\section*{Cobalt in oxygen and acetylacetone: why faster oxidation does not raise the steady rate of a removal-limited etch}

\subsection*{Model and conventions}

A flat cobalt layer is exposed to oxygen and acetylacetone (Hacac) at the same time. The model assumes that oxygen converts the metal to an oxide, taken as CoO, and that Hacac converts this oxide to products that leave with the gas:
\begin{equation}
2\,\mathrm{Co}+\mathrm{O_2}\rightarrow 2\,\mathrm{CoO},\qquad
\mathrm{CoO}+2\,\mathrm{Hacac}\rightarrow \mathrm{Co(acac)_2}+\mathrm{H_2O}.
\end{equation}
Let $x$ be the oxide thickness and $h$ the recession, the distance that the metal--oxide interface has moved into the metal since $t=0$. The recession rate is $u=dh/dt$. The results hold under four premises.

\begin{enumerate}
\item The oxide is a continuous, uniform film, the metal is not used up, and the temperature and the gas composition at the surface are constant for $t>0$.
\item Oxidation is controlled by quasi-steady diffusion across the film, down to $x=0$, and forms oxide at the speed $K/(2x)$. In this convention a bare surface without removal grows a film with $x^2=Kt$.
\item Hacac removes oxide from the outer surface at a speed $v>0$ that depends neither on $x$ nor on $K$. It does not attack the metal directly.
\item The Pilling--Bedworth ratio $R$, the volume per cobalt atom in the oxide divided by that in the metal, is constant.
\end{enumerate}

The film gains by oxidation and loses by chelation:
\begin{equation}
\frac{dx}{dt}=\frac{K}{2x}-v .
\label{eq:film}
\end{equation}
Forming a thickness $R$ of oxide consumes a unit thickness of metal, so
\begin{equation}
u=\frac{K}{2Rx}.
\label{eq:rate}
\end{equation}
Because $K/(2x)$ grows without bound as the film thins, oxidation can keep up with any $v$. In this sense removal is the limiting step.

We assume $R=1.8$, $v=0.05$~nm/s and a baseline oxidation constant $K_1=0.1$~nm$^2$/s. All numerical results belong to this model and are not measured properties of cobalt. The baseline process has settled at $x_1=1$~nm, where the right side of Eq.~\eqref{eq:film} vanishes, and recedes at $u_1=0.0278$~nm/s.

At $t=0$ the oxygen supply is raised so that $K$ steps to an assumed $K_2=0.4$~nm$^2$/s, with $v$ unchanged. We want the new steady rate and the time needed for a recess of $H=20$~nm.

\subsection*{The wrong attempt}

\textbf{The following argument is wrong, and so are its two answers.}

Metal is consumed by oxidation, at the rate given by Eq.~\eqref{eq:rate}. The Hacac supply has not changed, so, the argument runs, it keeps trimming the oxide to the same steady thickness:
\begin{equation}
x_{\mathrm{steady}}(K_2)=x_1 \qquad \text{(wrong)}.
\label{eq:slip}
\end{equation}
Inserting this thickness in Eq.~\eqref{eq:rate} makes the steady rate proportional to the oxidation constant:
\begin{equation}
u_{\mathrm{w}}=\frac{K_2}{2Rx_1}=\frac{K_2}{K_1}\,u_1 \qquad \text{(wrong)}.
\label{eq:wrong}
\end{equation}
The attempt concludes that faster oxidation raises the steady rate to 0.111~nm/s, and it sets the etch time to $t_{\mathrm{w}}=H/u_{\mathrm{w}}=180$~s.

\subsection*{The symptom: the cobalt does not balance}

Eliminating $K/(2x)$ between Eqs.~\eqref{eq:film} and \eqref{eq:rate} gives
\begin{equation}
Ru=v+\frac{dx}{dt}.
\label{eq:balance}
\end{equation}
This is the cobalt balance, written in oxide thickness per unit time: what leaves the metal either goes into the gas or is stored in the film.

The attempt has $Ru_{\mathrm{w}}=0.200$~nm/s, while chelation carries away $v=0.05$~nm/s. The difference must thicken the film at 0.150~nm/s. Over the planned etch time it would add 27~nm of oxide to a film that was declared steady at 1~nm. The attempt contradicts itself, and so does any proposed steady rate for which $Ru$ differs from $v$.

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:slip}. An unchanged Hacac supply fixes the \emph{speed} at which oxide is removed. The \emph{thickness} is a variable that adjusts until formation matches removal, so it depends on $K$ as well as on $v$.

Equation~\eqref{eq:rate} itself is correct. Since $x$ is continuous at the step, $u_{\mathrm{w}}$ is the true rate at the first instant after it. The attempt mistakes this initial rate for the steady one.

\subsection*{The mended derivation}

Keep $x$ as an unknown and rewrite Eq.~\eqref{eq:film} as
\begin{equation}
\frac{dx}{dt}=v\,\frac{x_s-x}{x},\qquad x_s=\frac{K}{2v}.
\label{eq:xs}
\end{equation}
A film thinner than $x_s$ grows and a thicker one shrinks, so $x_s$ is the stable steady thickness. Inserting it in Eq.~\eqref{eq:rate} gives the steady recession rate:
\begin{equation}
\boxed{u_s=\frac{K}{2Rx_s}=\frac{v}{R}}
\label{eq:steady}
\end{equation}
The oxidation constant cancels. Raising $K$ lengthens the steady diffusion path by the same factor and leaves the steady flux unchanged.

For the transient from an initial thickness $x_0\neq x_s$, separate the variables:
\begin{equation}
v\,dt=\left(\frac{x_s}{x_s-x}-1\right)dx .
\end{equation}
Integration yields
\begin{equation}
t=-\frac{1}{v}\left[x-x_0+x_s\ln\frac{x_s-x}{x_s-x_0}\right].
\label{eq:time}
\end{equation}
From a bare surface, $x_0=0$, this becomes
\begin{equation}
t=-\frac{1}{v}\left[x+x_s\ln\left(1-\frac{x}{x_s}\right)\right].
\label{eq:bare}
\end{equation}
The time to reach a given fraction of $x_s$ therefore scales as $x_s/v=K/(2v^2)$, and faster oxidation lengthens the settling. A bare surface reaches the fraction 0.9 of its steady thickness after 28.1~s with $K_1$ and after 112~s with $K_2$.

The recession follows by integrating Eq.~\eqref{eq:balance}:
\begin{equation}
h=\frac{vt}{R}+\frac{x-x_0}{R}.
\label{eq:depth}
\end{equation}
The first term is steady etching, and the second is metal stored in the added oxide. Substituting Eq.~\eqref{eq:time} for $t$ and solving for $x$ gives
\begin{equation}
x=x_s-(x_s-x_0)\,e^{-Rh/x_s}.
\label{eq:xh}
\end{equation}
With this thickness, Eq.~\eqref{eq:depth} gives the etch time for a chosen depth:
\begin{equation}
t=\frac{1}{v}\left[Rh-(x_s-x_0)\left(1-e^{-Rh/x_s}\right)\right].
\label{eq:th}
\end{equation}

\subsection*{The size of the error}

After the step, $x_0=x_1$ and $x_s=x_2=K_2/(2v)=4$~nm. The steady rate remains 0.0278~nm/s. The wrong value of 0.111~nm/s is too high by the factor $K_2/K_1=4.0$.

The table compares the time from Eq.~\eqref{eq:th} with the wrong time $h/u_{\mathrm{w}}$; the oxide thickness comes from Eq.~\eqref{eq:xh}.

\begin{center}
\begin{tabular}{ccccc}
\hline
Recess (nm) & Oxide (nm) & Correct time (s) & Wrong time (s) & Ratio of times \\
\hline
0.5 & 1.60 & 5.91 & 4.50 & 1.31 \\
2 & 2.78 & 36.4 & 18 & 2.02 \\
5 & 3.68 & 126 & 45 & 2.81 \\
20 & 4.00 & 660 & 180 & 3.67 \\
\hline
\end{tabular}
\end{center}

The ratio tends to 1 for $h\to0$ and to $K_2/K_1$ for $h\to\infty$. A sufficiently shallow test etch would thus appear to confirm the wrong rate, because it samples the transient.

The full recess takes 660~s. Solving Eq.~\eqref{eq:th} for $h$ at $t=t_{\mathrm{w}}$ shows that an etch stopped at the planned 180~s reaches 6.58~nm. It falls short of the target by 13.4~nm, or 67\,\%.

The baseline process would have reached 5~nm in the same time. By Eq.~\eqref{eq:depth}, the gain from faster oxidation is $(x-x_1)/R$, which stays below $(x_2-x_1)/R=1.67$~nm however long the etch runs. That extra cobalt is still on the wafer, in the thicker oxide.

The recession $h$ from Eq.~\eqref{eq:th} is plotted against time for the step from $K_1=0.1$ to $K_2=0.4$~nm$^2$/s, with $v=0.05$~nm/s and $R=1.8$, together with the wrong line $u_{\mathrm{w}}t$ and the baseline $u_1t$. The correct curve starts along the wrong line, but bends as the oxide thickens and becomes parallel to the baseline, with the same steady slope $v/R$. At $t_{\mathrm{w}}$, where the wrong line meets the target, it lies only 1.58~nm above the baseline.

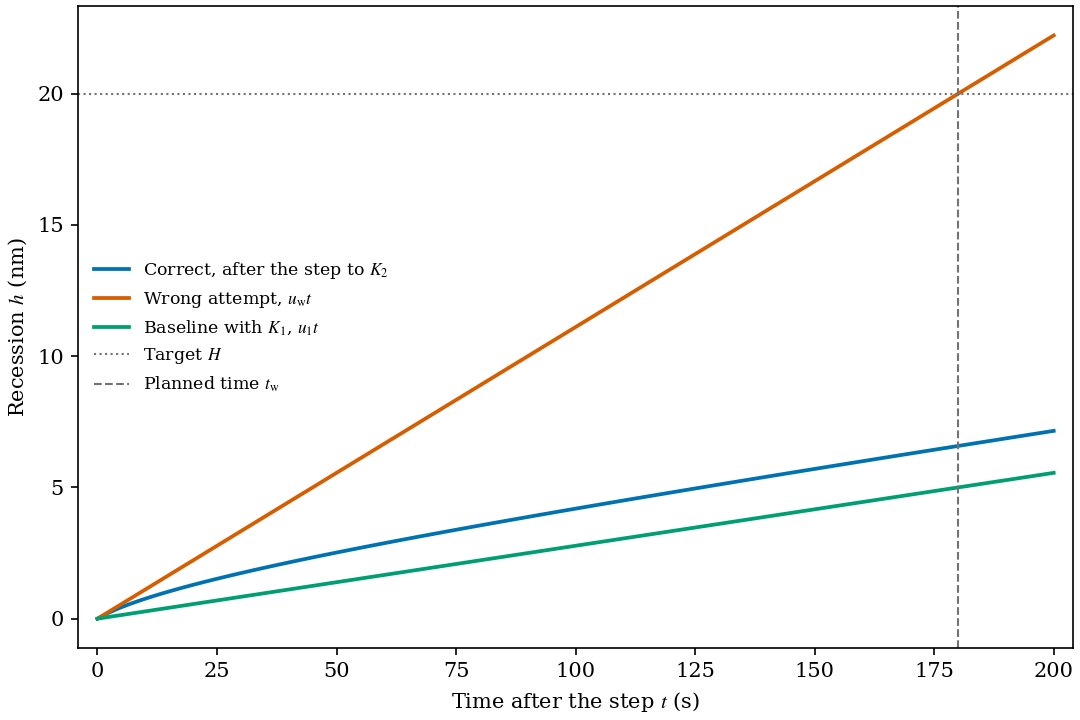

To obtain a steady rate of 0.111~nm/s, Eq.~\eqref{eq:steady} requires the removal speed to rise to 0.200~nm/s. With that speed and $K=K_2$, Eq.~\eqref{eq:xs} returns the steady film to 1~nm: $v$ sets the steady rate, and $K/v$ sets the oxide thickness.